# Peak potential from fixed charge on a forksheet wall

A forksheet channel ends on one side at a dielectric wall. Fixed charge on that wall shifts the potential in the sheet. For a wide, depleted sheet the largest shift is

$$\varphi_{\text{peak}}=\frac{4\sigma TK}{\pi^2\varepsilon},\qquad K=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2},$$

where $K$ is Catalan's constant, 0.9160. This guide derives the result twice. At each **Predict** line, cover what follows and write down your own next step.

## The model

Let $x\ge 0$ be the distance from the wall and $0\le y\le T$ the height in a sheet of thickness $T$. The premises are:

- The sheet extends to $x\to\infty$, and nothing varies along the channel.
- The sheet is depleted: its own charge density stays the same when the wall charge is added. The shift $\varphi$ caused by the wall charge then obeys Laplace's equation.
- The permittivity $\varepsilon$ is uniform, and the top and bottom faces are grounded for the shift: $\varphi=0$ at $y=0$ and $y=T$.
- The wall carries a uniform charge $\sigma$ per area, with its sign, and all its flux enters the sheet.
- The shift and its gradient vanish as $x\to\infty$.

**Predict.** Which condition on $\varphi$ expresses the flux premise?

The field component $E_x=-\partial\varphi/\partial x$ must carry the displacement $\sigma$ into the sheet:

$$-\varepsilon\,\frac{\partial\varphi}{\partial x}\bigg|_{x\to0^+}=\sigma .$$

These conditions fix $\varphi$ among potentials of finite field energy. The difference $u$ of two solutions has $u=0$ on the faces and $\partial u/\partial x=0$ on the wall, so $\int|\nabla u|^2\,dx\,dy=0$. Hence $u$ is constant, and the grounded faces make it zero.

Below, $X=\pi x/T$ and $\theta=\pi y/T$. "Peak" means the largest magnitude; for negative $\sigma$ the potential itself has a minimum there.

## Route 1: sine modes

**Predict.** Which products of a function of $x$ and a function of $y$ satisfy Laplace's equation, vanish on both faces and decay away from the wall?

They are $\sin(n\theta)\,e^{-nX}$ with $n=1,2,3,\dots$, so write

$$\varphi=\sum_{n=1}^{\infty}b_n\sin(n\theta)\,e^{-nX}.$$

The wall condition becomes

$$\sum_{n=1}^{\infty}\frac{n\pi}{T}\,b_n\sin\frac{n\pi y}{T}=\frac{\sigma}{\varepsilon}.$$

Multiply by $\sin(m\pi y/T)$ and integrate over the thickness. Orthogonality leaves

$$\frac{m\pi}{T}\,b_m\,\frac T2=\frac{\sigma}{\varepsilon}\,\frac{T\,[1-(-1)^m]}{m\pi}.$$

**Predict.** Which modes survive, and with what power of $m$ do they fall?

Even modes vanish. For odd $m$,

$$b_m=\frac{4\sigma T}{\pi^2\varepsilon\,m^2}.$$

One inverse power of $m$ comes from projecting a uniform charge; the other comes from converting a field into a potential.

### Where is the peak?

Differentiate the series for $x>0$ and set $z=e^{-X+i\theta}$. Both field components follow from

$$\sum_{n\ \text{odd}}\frac{z^n}{n}=\frac12\ln\frac{1+z}{1-z}.$$

Its imaginary part gives

$$-\frac{\partial\varphi}{\partial x}=\frac{2\sigma}{\pi\varepsilon}\arctan\frac{\sin\theta}{\sinh X},$$

and its real part gives

$$\frac{\partial\varphi}{\partial y}=\frac{\sigma}{\pi\varepsilon}\ln\frac{\cosh X+\cos\theta}{\cosh X-\cos\theta}.$$

As $X\to0^+$ at fixed $0<\theta<\pi$, the arctangent tends to $\pi/2$. The first expression then returns $\sigma/\varepsilon$, which confirms the wall condition.

**Predict.** Use the signs of these two derivatives to locate the peak.

The ratio $\varphi/\sigma$ falls with $x$. Across the sheet it rises up to $y=T/2$ and falls beyond it. Because $b_n$ falls as $1/n^2$, the series converges uniformly, and $\varphi$ is continuous up to the wall. The peak is therefore at $x=0$, $y=T/2$.

There $\sin(n\pi/2)=(-1)^k$ for $n=2k+1$, so

$$\varphi_{\text{peak}}=\frac{4\sigma T}{\pi^2\varepsilon}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2}=\frac{4\sigma TK}{\pi^2\varepsilon}.$$

### Far from the wall

The mode $n=1$ decays most slowly. Relative to its exponential, the next mode carries an extra factor $e^{-2X}$. Thus, for $x\to\infty$,

$$\varphi\simeq\frac{4\sigma T}{\pi^2\varepsilon}\,\sin\frac{\pi y}{T}\;e^{-\pi x/T}.$$

**Predict.** Is the prefactor of this tail equal to the peak potential?

No: the tail's prefactor lacks $K$. Extended back to the wall at mid-height, the tail overshoots the peak by the factor $1/K$, which is 1.09.

## Route 2: images and line charges

This route starts again from the model and uses no mode expansion.

**Predict.** Reflect the sheet in the plane $x=0$. How much charge must the plane carry so that the right half still receives flux $\sigma$ per area?

The mirrored potential is even in $x$, so equal flux leaves on both sides. The plane must carry $2\sigma$. The task is now to find the potential of this charged plane in a strip with grounded faces, infinite in both directions.

### One line charge

Cut the plane into lines at height $y'$, each with charge per length $\lambda=2\sigma\,dy'$. The map

$$w=e^{\pi(x+iy)/T}$$

takes the strip to the upper half-plane. The face $y=0$ becomes the positive real axis and $y=T$ the negative real axis. A charge $\lambda$ at $w'=e^{i\theta'}$, with $\theta'=\pi y'/T$, and an image $-\lambda$ at $\overline{w'}$ keep the real axis at zero potential:

$$\varphi_\lambda=\frac{\lambda}{2\pi\varepsilon}\ln\left|\frac{w-\overline{w'}}{w-w'}\right|.$$

An analytic map keeps this function harmonic. Near the line, $w-w'$ is proportional to the distance vector in the strip, written as a complex number. The logarithm therefore has the same strength in both planes, and the charge is still $\lambda$. At both ends of the strip, $w\to0$ or $|w|\to\infty$, the ratio has modulus tending to 1 and the potential vanishes.

**Predict.** Expand $|w-w'|^2$. Which combination of $X$ and the angles appears?

$$|w-w'|^2=e^{2X}+1-2e^{X}\cos(\theta-\theta')=2e^{X}\,[\cosh X-\cos(\theta-\theta')].$$

For $\overline{w'}$, replace $\theta-\theta'$ by $\theta+\theta'$. Summing the lines with $dy'=T\,d\theta'/\pi$ gives

$$\varphi=\frac{\sigma T}{2\pi^2\varepsilon}\int_0^{\pi}\ln\frac{\cosh X-\cos(\theta+\theta')}{\cosh X-\cos(\theta-\theta')}\,d\theta'.$$

### The peak from the integral

Inside the sheet, $\cos(\theta-\theta')-\cos(\theta+\theta')=2\sin\theta\sin\theta'>0$. The ratio in the logarithm equals 1 plus this difference divided by $\cosh X-\cos(\theta-\theta')$. It falls as $X$ grows, so the peak lies on the wall.

At $X=0$ use $1-\cos u=2\sin^2(u/2)$ and define $\ell(u)=\ln|\sin(u/2)|$. Then

$$\varphi(0,\theta)=\frac{\sigma T}{\pi^2\varepsilon}\left[\int_{\theta}^{\theta+\pi}\ell(u)\,du-\int_{\theta-\pi}^{\theta}\ell(u)\,du\right].$$

**Predict.** Differentiate with respect to $\theta$. What do the moving limits leave?

They leave $\ell(\theta+\pi)-2\ell(\theta)+\ell(\theta-\pi)$, so

$$\frac{d\varphi(0,\theta)}{d\theta}=\frac{2\sigma T}{\pi^2\varepsilon}\ln\cot\frac{\theta}{2}.$$

The logarithm is positive below $\theta=\pi/2$, zero there and negative above. The peak is again at mid-height. Integrate from the grounded face, where $\varphi=0$, and set $u=\theta/2$:

$$\varphi_{\text{peak}}=\frac{2\sigma T}{\pi^2\varepsilon}\int_0^{\pi/2}\ln\cot\frac{\theta}{2}\,d\theta=\frac{4\sigma T}{\pi^2\varepsilon}\int_0^{\pi/4}\ln\cot u\,du .$$

With $t=\tan u$ the last integral becomes

$$-\int_0^1\frac{\ln t}{1+t^2}\,dt=\sum_{k=0}^{\infty}(-1)^k\int_0^1(-\ln t)\,t^{2k}\,dt=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2}=K.$$

The exchange of sum and integral holds because the remainder after $M$ terms is at most $\int_0^1(-\ln t)\,t^{2M}dt=1/(2M+1)^2$, which tends to zero. Hence $\varphi_{\text{peak}}=\dfrac{4\sigma TK}{\pi^2\varepsilon}$.

For large $X$, the logarithm tends to $4\sin\theta\sin\theta'\,e^{-X}$. Since $\int_0^\pi\sin\theta'\,d\theta'=2$, the integral gives

$$\varphi\simeq\frac{4\sigma T}{\pi^2\varepsilon}\,\sin\theta\,e^{-X}.$$

This is the same tail, including its prefactor.

Where in the sheet is the shift largest, and how does it fade away from the wall? The plot shows $\varphi$ in units of $\sigma T/\varepsilon$ across the thickness, at the wall and at three fixed distances from it. Every curve is highest at mid-height, but only the wall curve reaches the peak value marked by the horizontal line.

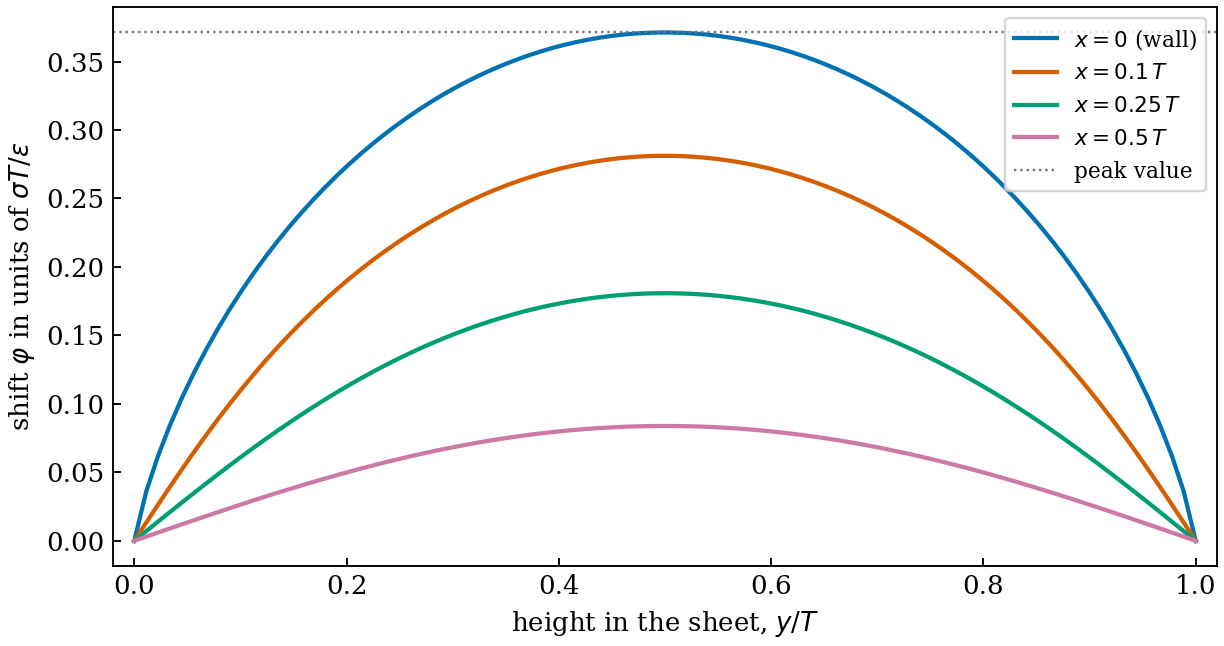

## What each route assumes

Both routes use every premise of the model. They differ in how they use them.

- **Route 1** needs a set of modes that vanish on the faces and are complete across the thickness. The parallel faces and the wall perpendicular to them let one coordinate separate from the other. For a charge $\sigma(y)$ that varies with height, the projection integral changes and the modes remain.
- **Route 2** needs superposition, a flat wall for the reflection, and an analytic map that turns the two faces into one straight line. For a charge $\sigma(y')$, the density moves inside the integral over line charges and the kernel remains.

## A germanium sheet

Take $T$ = 10 nm and a negative wall charge of 10¹² elementary charges per cm². The compiled static dielectric constant of germanium is 16.2 at 300 K (Ioffe Institute). With $\varepsilon=\varepsilon_r\varepsilon_0$ and $\sigma=-qN$, where $q$ is the elementary charge and $N$ the number of charges per area, the model gives:

- Peak potential shift: −41.5 mV, at the wall and mid-height.
- Electron potential energy shift there, $-q\varphi$: 41.5 meV.
- Decay length $T/\pi$: 3.18 nm.
- Mid-height shift at a distance $x=T$, from the mode series: −1.96 mV.

**Predict.** The peak shift must stay within 10 mV in magnitude. What do you solve for, and how does the answer depend on $T$?

Solve the peak formula for the number of charges per area:

$$N_{\max}=\frac{\pi^2\varepsilon\,|\varphi|_{\max}}{4qTK}.$$

For this sheet the limit is 2.41 × 10¹¹ per cm². Since $N_{\max}\propto1/T$, halving the thickness doubles the permitted charge density. It also halves the decay length.